**Problem.** A model metal target fills $0\le z\le d$ and is unbounded sideways, with $d$ = 6 mm. Its constant conductivity $k$ is assumed to be 400 W/(m K). A straight racetrack strip $|x|<a$ of width $2a$ = 10 mm receives the uniform flux $q$ = 50 W/cm². The rest of the front is insulated. Let $\theta$ be the steady temperature rise above the coolant. For an isothermal back, $\theta(x,d)=0$, the central rise is

$$\theta_0=\frac{2q}{\pi k}\int_0^a\ln\coth\frac{\pi x}{4d}\,dx .$$

Replace the isothermal back by a coolant film, $-k\,\partial_z\theta=h\theta$ at $z=d$, with an assumed $h$ = 20000 W/(m² K). Find the correction to $\theta_0$ to first order in $1/h$, and test whether first order suffices here.

## Solution

**(a) Where the assumption enters [3 marks]**

Write $\theta=\int_0^\infty\Theta(\kappa,z)\cos\kappa x\,d\kappa$. Laplace's equation gives

$$\Theta=A\cosh\kappa(d-z)+B\sinh\kappa(d-z).$$

The strip flux has the cosine amplitude $2q\sin(\kappa a)/(\pi\kappa)$, which must equal $-k\,\partial_z\Theta$ at $z=0$. The isothermal back enters at one point: it sets $A=0$. Then

$$\theta_0=\frac{2q}{\pi k}\int_0^\infty\frac{\sin\kappa a}{\kappa^2}\tanh\kappa d\;d\kappa .$$

Inserting $\sin(\kappa a)/\kappa=\int_0^a\cos\kappa x\,dx$ and

$$\int_0^\infty\frac{\tanh\kappa d}{\kappa}\cos\kappa x\,d\kappa=\ln\coth\frac{\pi x}{4d}$$

gives the stated formula.

**(b) Correction for a finite film coefficient [5 marks]**

The film condition gives $A=\kappa\ell B$ with $\ell=k/h$. In the integral for the central rise, $\tanh\kappa d$ is therefore replaced by

$$\frac{\tanh\kappa d+\kappa\ell}{1+\kappa\ell\tanh\kappa d}.$$

Subtracting $\theta_0$ leaves the full correction

$$\Delta=\frac{2q}{\pi h}\int_0^\infty\frac{\sin\kappa a}{\kappa}\,\frac{\operatorname{sech}^2\kappa d}{1+\kappa\ell\tanh\kappa d}\,d\kappa .$$

To first order in $1/h$ the denominator is 1. With

$$\int_0^\infty\operatorname{sech}^2(\kappa d)\cos\kappa x\,d\kappa=\frac{\pi x}{2d^2\sinh(\pi x/2d)}$$

and $u=\pi x/2d$, the first correction is

$$\boxed{\Delta_1=\frac{4q}{\pi^2h}\int_0^{\pi a/2d}\frac{u\,du}{\sinh u}}$$

It tends to $q/h$ for $a\gg d$ and to $2qa/(\pi hd)$ for $a\ll d$.

Since $|\sin\kappa a|\le1$, the remainder obeys

$$|\Delta_1-\Delta|\le\frac{2q\ell}{\pi h}\int_0^\infty\operatorname{sech}^2\kappa d\,\tanh\kappa d\;d\kappa=\frac{q\ell}{\pi hd},$$

which is of second order in $1/h$.

**(c) Size in the setting [4 marks]**

| Quantity | Value |
|---|---|
| $\theta_0$, isothermal back | 5.84 K |
| $\Delta_1$, first order | 12.1 K |
| $\Delta$, full film condition | 7.05 K |
| $\theta_0+\Delta$ | 12.9 K |

Here $\ell/d$ = 3.33, so the expansion parameter is not small. The first-order term exceeds the full correction by 5.08 K. The full $\Delta$ is the value to use.

How large must $h$ be for the first-order correction to suffice? The plot shows $\Delta_1$ and the full $\Delta$ against $h$, with $d$ = 6 mm, $2a$ = 10 mm, $q$ = 50 W/cm² and $k$ = 400 W/(m K) held fixed. The two curves draw together only well above the assumed $h$, while towards smaller $h$ the first-order result increasingly overshoots the full one.

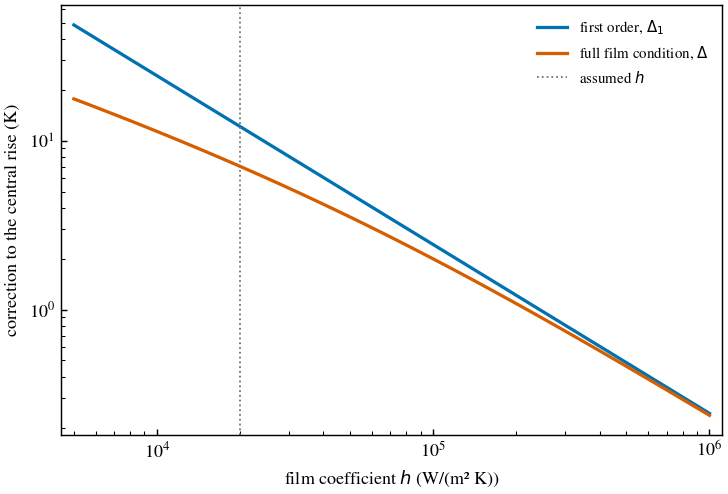

**Conclusion.** In this model the film adds more to the central rise than the whole isothermal-back result. The isothermal back therefore cannot be kept for the assumed $h$.